The fluctuation–susceptibility sum rule: limits and scaling in a spin model of paramagnetic EuO

1. Model and conventions

I use two compiled values for EuO: the rock-salt lattice constant a = 5.144 Å (Söllinger 2010) and the Curie temperature Tc = 69.3 K (arXiv:1003.2039). The Eu sites form an fcc lattice of density n = 4/a³ = 2.94 × 10²² cm⁻³, each with z = 12 nearest neighbours at distance a/√2. On each site I put an assumed spin S = 3.5 with an assumed g factor g = 2. I assume an isotropic exchange J > 0 between nearest neighbours and no other coupling:

H = −J Σ⟨ij⟩ Sᵢ·Sⱼ − hM,   M = Σᵢ Sᵢᶻ,   h = gμB B.

Each bond is counted once, the spins are dimensionless and point along their magnetic moments, and B is the applied field. The N sites have periodic boundaries, and I let N → ∞ at fixed temperature T above the transition. The values computed below belong to this model or, where a mean-field premise is used, to that approximation of it.

With k the Boltzmann constant, I write β = 1/(kT), σ = S(S+1)/3 = 5.25, m = ⟨M⟩/N and χ = ∂m/∂h. The connected correlation between sites separated by r is G(r) = ⟨S₀ᶻSᵣᶻ⟩ − m².

2. The sum rule

Isotropic exchange commutes with M, so I can differentiate Z = Tr exp(−βH) as though M were a number:

∂ ln Z/∂h = β⟨M⟩,   ∂² ln Z/∂h² = β²(⟨M²⟩ − ⟨M⟩²).

Hence kT ∂⟨M⟩/∂h is the variance of M. That variance is the sum of G over all ordered pairs of sites, and translation invariance reduces it to N times a single sum:

kTχ = Σᵣ G(r).   (1)

The sum includes r = 0. Where G varies slowly from site to site, it becomes n∫G d³r. I define C(r) = G(r)/σ and Γ = Σᵣ C(r) = kTχ/σ.

At h = 0, isotropy gives m = 0 and C(0) = 1, and the Cauchy–Schwarz inequality gives |C(r)| ≤ 1. The sites inside any fixed radius therefore contribute no more to Γ than their number. If χ diverges at a nonzero temperature, the part of the sum outside every fixed radius must diverge: a divergent response needs long-ranged correlations.

For a uniform one-component fluid in the grand ensemble, I replace h by the chemical potential μ and M by the particle number Nf. The variance of Nf is then kT ∂⟨Nf⟩/∂μ. The pair distribution g₂ is normalised so that ρ²∬g₂ d³r d³r′ = ⟨Nf(Nf − 1)⟩, with ρ the number density. At fixed T the pressure obeys dp = ρ dμ, so ∂ρ/∂μ = ρ²κ_T, where κ_T = ρ⁻¹∂ρ/∂p. Dividing the variance by ⟨Nf⟩ gives the long-wavelength structure factor:

Sf(0) = 1 + ρ∫[g₂(r) − 1] d³r = ρkTκ_T.   (2)

The 1 in (2) is the self term, the counterpart of C(0).

3. Dimensional analysis

The three energies kT, J and h form two independent ratios, which I choose as

x = zJσ/(kT),   b = βh.

Thus Γ depends on x, b and S. The lattice constant is absent from H, so every correlation length is a times a function of the same three numbers.

I fix J by setting zJσ = kTc, which places the mean-field instability of section 5 at the compiled Curie temperature. This gives J = 0.0948 meV and x = Tc/T = 1/(1 + t), where t = (T − Tc)/Tc.

The magnetisation is n gμB m. The dimensionless SI susceptibility, μ₀ times its derivative with respect to B, is

χ_SI = (Θ/T)Γ,   Θ = μ₀n(gμB)²σ/k = 4.83 K.   (3)

Independent spins have Γ = 1 at zero field, which is Curie's law. So Γ is the factor by which correlations multiply the Curie response.

4. High temperature, and the size of the spin

For h = 0 and x ≪ 1, I expand exp(−βH) in powers of βJ. The averages for a free spin, with Cartesian indices α, α′, α″, are

⟨S_α⟩ = 0,   ⟨S_α S_α′⟩ = σδ_αα′,   ⟨S_α S_α′ S_α″⟩ = (iσ/2)ε_αα′α″.

A term of G(r) with r ≠ 0 vanishes if any site carries a single spin operator. Through second order, three kinds of term survive:

• The bond joining 0 to r, taken once, gives βJσ².
• The same bond taken twice gives ½(βJ)² · 2(iσ/2)² = −(βJ)²σ²/4.
• A chain of two different bonds from 0 to r gives (βJ)²σ³, since its two orderings cancel the factor ½.

The normalisation Z first changes at second order, so it affects these terms from third order on. There are z bonds and z(z − 1) chains starting at the origin. Summing, dividing by σ and using βJσ = x/z, I get

Γ = 1 + x + c₂x² + O(x³),   c₂ = 1 − [1 + 1/(4σ)]/z.   (4)

The leading correction to Curie's law is thus the nearest-neighbour correlation x/z, counted z times. At 300 K, x = 0.231, this correlation is 0.0192, and the three terms of (4) add up to 1.28.

At fixed x, the spin length first enters through 1/(4σ) = 3/[4S(S+1)], a term that comes from the spin commutator. It equals 1 at S = 1/2 and falls as 3/(4S²) for large S, where c₂ tends to 1 − 1/z. For S = 3.5 it is 0.0476, and c₂ = 0.913.

5. Approaching the transition

To reach x near 1, I add a mean-field premise: each spin responds as a free spin to the field hᵢ + JΣⱼmⱼ, with j running over its neighbours. For weak fields, mᵢ = βσ(hᵢ + JΣⱼmⱼ). Fourier transformation gives kTχ(q)/σ = 1/[1 − xλ(q)], where λ is the average of exp(iq·δ) over the neighbour vectors δ:

λ(q) = (u₁u₂ + u₂u₃ + u₃u₁)/3,   uᵢ = cos(qᵢa/2).

At q = 0, (1) equates this response with the summed correlation. As a second premise I take the same equality at every q. The two premises make up my closure:

Ĉ(q) = Σᵣ C(r) exp(−iq·r) = 1/[1 − xλ(q)].   (5)

Writing Γ₀ for its zero-field sum, I find

Γ₀ = 1/(1 − x) = 1 + 1/t,   χ_SI = Θ/(T − Tc).   (6)

For t ≫ 1 the Curie term dominates, with relative correction 1/t. For t ≪ 1, Γ₀ ≈ 1/t, with relative correction t. The two terms are equal at t = 1, or T = 138.6 K. By (6), χ_SI passes through 1 at t = Θ/Tc = 0.0697, or T = 74.1 K.

I can check the closure against sections 2 and 4. It reproduces (4) through first order, but has 1 in place of c₂. The Brillouin-zone averages of λ and λ² are 0 and 1/z, so its on-site value is 1 + x²/z + …, whereas isotropy requires 1. This excess accounts for the 1/z in 1 − c₂, and the commutator term accounts for the rest. The on-site series counts closed walks and has no negative coefficient. It therefore rises with x, reaching Watson's fcc lattice integral, 1.34, at x = 1.

For qa ≪ 1, λ = 1 − q²a²/12 + O(q⁴a⁴), and (5) takes the Ornstein–Zernike form

Ĉ(q) ≈ Γ₀/(1 + q²ξ²),   ξ = a/√(12t).   (7)

Here ξ is the second-moment length, defined by ξ² = Σᵣ r²C(r)/(6Γ₀), and its amplitude is a/√12 = 1.48 Å. Eliminating t gives Γ₀ = 1 + 12ξ²/a², which ties the response directly to the range. The length ξ passes the neighbour distance at t = 1/6, or T = 80.8 K.

To find the lattice corrections I take q along a cube axis, where λ = [1 + 2cos(qa/2)]/3. Then (5) is the Fourier series of C summed over the planes normal to that axis. These plane sums decay exponentially, with a length ξₚ set by the pole at q = i/ξₚ:

cosh[a/(2ξₚ)] = 1 + 3t/2.   (8)

For small t, I rewrite this as sinh[a/(4ξₚ)] = √(3t)/2 and expand, obtaining ξₚ = ξ[1 + t/8 + O(t²)]. For large t, the logarithmic form of the inverse cosh gives a/(2ξₚ) = ln(3t) + 2/(3t) + O(t⁻²). The two lengths merge near the transition. At high temperature ξ falls as a power of t, while ξₚ falls as an inverse logarithm.

Equations (6) to (8) give these values:

t | T (K) | Γ₀ | χ_SI | ξ (Å) | ξₚ (Å)
3 | 277.2 | 1.33 | 0.0232 | 0.857 | 1.08
1 | 138.6 | 2 | 0.0697 | 1.48 | 1.64
0.1 | 76.2 | 11 | 0.697 | 4.70 | 4.75
0.01 | 70.0 | 101 | 6.97 | 14.8 | 14.9

6. Short and long distances

I keep the closure at h = 0 and take t ≪ 1. For qξ ≪ 1, (7) gives Ĉ ≈ Γ₀(1 − q²ξ²), so a long-wavelength probe sees the whole sum. For 1/ξ ≪ q ≪ 1/a, it gives Ĉ ≈ [12(1 + t)/(qa)²][1 − 1/(qξ)²], which stays finite as t → 0. The crossover lies at q = 1/ξ, which is 0.673 nm⁻¹ at t = 0.01.

Inverting (7) for r ≫ a gives

C(r) ≈ Γ₀ exp(−r/ξ)/(4πnξ²r) = [3(1 + t)a/(4πr)] exp(−r/ξ).   (9)

At fixed r this tends to the finite value 3a/(4πr) as t → 0. The divergence of Γ₀ therefore comes from the growing range.

Integrating nC over a sphere of radius R ≫ a, I find the fraction of the sum collected inside it:

F(u) = ∫₀ᵘ s exp(−s) ds = 1 − (1 + u)exp(−u),   u = R/ξ.   (10)

For u ≪ 1, F = u²/2 − u³/3 + …, so the partial sum is 6(1 + t)(R/a)²(1 − 2u/3 + …). It grows as the area of the sphere. For u ≫ 1, the missing fraction is u exp(−u), with relative correction 1/u.

Half of the sum is collected at u = 1.68 and nine tenths at u = 3.89. At t = 0.01 the half-way radius is 24.9 Å. That sphere holds about 1900 sites, and the correlation at its surface is 0.00929. In this model the enhancement Γ₀ = 101 is thus built from many weakly correlated pairs.

7. Weak and strong fields

Equation (1) holds at any h, so the response in a field still measures the summed connected correlation. I put φ = m/σ and write the reduced mean field as y = β(h + zJm) = b + xφ. A free spin in this field has

m = (d/dy) ln{sinh[(2S+1)y/2]/sinh(y/2)} = σ[y − wy³ + O(y⁵)],

with w = (6σ + 1)/30 = 1.08. For wφ² ≪ 1, inversion gives y = φ + wφ³, and therefore

b = φ/Γ₀ + wφ³,   Γ = ∂φ/∂b = 1/(1/Γ₀ + 3wφ²).   (11)

The substitutions ψ = φ√(wΓ₀) and v = B/B* remove the temperature from these equations:

v = ψ + ψ³,   Γ/Γ₀ = 1/(1 + 3ψ²),   B* = kT/(gμB √w Γ₀^(3/2)).   (12)

For v ≪ 1, ψ = v − v³ + …, so Γ/Γ₀ = 1 − 3v² + O(v⁴).

For v ≫ 1, ψ = v^(1/3) − v^(−1/3)/3 + …, so

Γ/Γ₀ = (1/3)v^(−2/3)[1 + (1/3)v^(−2/3) + …].

The premise wφ² ≪ 1 restricts this regime to 1 ≪ v ≪ Γ₀^(3/2). Its leading term is Γ = 1/(3w^(1/3)b^(2/3)), from which Γ₀ has cancelled. A nonzero field thus keeps the sum finite at Tc.

Solving (12) for ψ at each field joins the two limits, and the figure shows the resulting Γ against B for S = 3.5 at t = 0.1, 0.01 and 0.001. Each curve stays near its zero-field value Γ₀ until B becomes comparable to B*, which is marked at 49.3 mT for t = 0.01. The closer T is to Tc, the higher this plateau and the weaker the field at which the curve bends towards the common line Γ ∝ B^(−2/3), drawn for T = Tc.

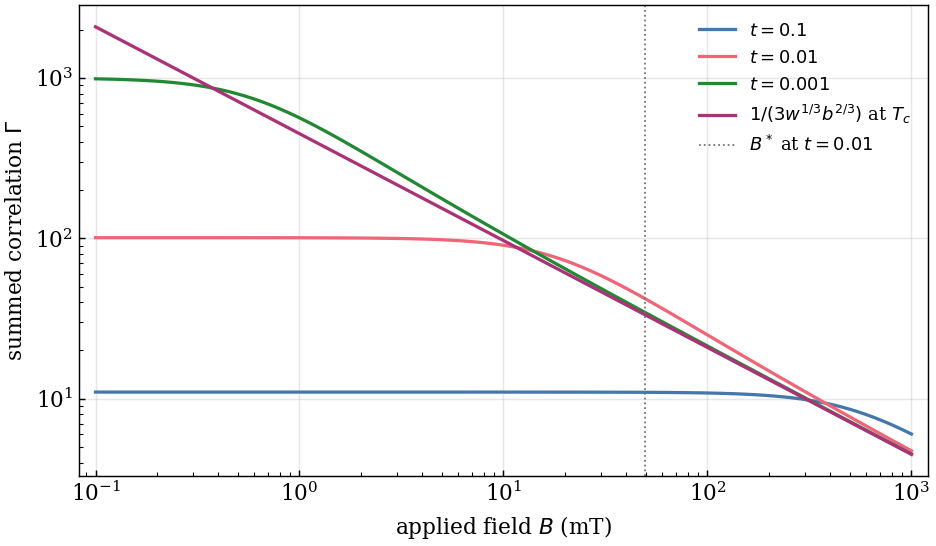

I place the crossover where Γ = Γ₀/2. This requires ψ² = 1/3, or B = 4B*/(3√3), a field that vanishes as t^(3/2) at the transition. At t = 0.01 it is 38.0 mT. Solving the same condition with the unexpanded free-spin function gives 37.8 mT.

For b → ∞ at fixed T, I return to H without the closure. The fully polarised state has M = NS. The N states with M = NS − 1 are spin waves lying h + ε(q) above it, with ε(q) = zJS[1 − λ(q)]. Let D be the zone average of exp[−βε(q)]. Expanding in exp(−b) gives

(ln Z)/N = constant + Sb + D exp(−b) + O(exp(−2b)).

Two derivatives with respect to b give Σᵣ G(r) = D exp(−b) + O(exp(−2b)). Since ε ≥ 0, D is at most 1, and saturation removes the fluctuations and the response together. The leading term falls by a factor e for each field increment kT/(gμB), which is 52.1 T at t = 0.01.

8. Scaling without the closure

Finally I replace the closure by a scaling hypothesis at h = 0. For r ≫ a and a correlation length ξ ≫ a, I suppose

C(r) = A(a/r)^(1+η) f(r/ξ).

Here A > 0 is constant, η < 2, and f is positive, bounded and exponentially decaying. By section 2, the sites within a fixed radius add a bounded amount to Γ. Substituting r = ξu in the remaining integral gives, as ξ → ∞,

Γ ≈ 4πA n a³ (ξ/a)^(2−η) ∫₀^∞ u^(1−η) f(u) du.   (13)

I now redefine t as the reduced distance from the transition temperature of H itself, which takes the place of Tc. If ξ ∝ t^(−ν) and χ ∝ t^(−γ) as t → 0, the sum rule then forces Fisher's relation

γ = ν(2 − η).

The closure, with t measured from its own transition at Tc, is the case η = 0, ν = 1/2, A = 3/(4π) and f(u) = exp(−u). With na³ = 4, (13) returns Γ ≈ 12ξ²/a² = 1/t and γ = 1, the leading term of (6).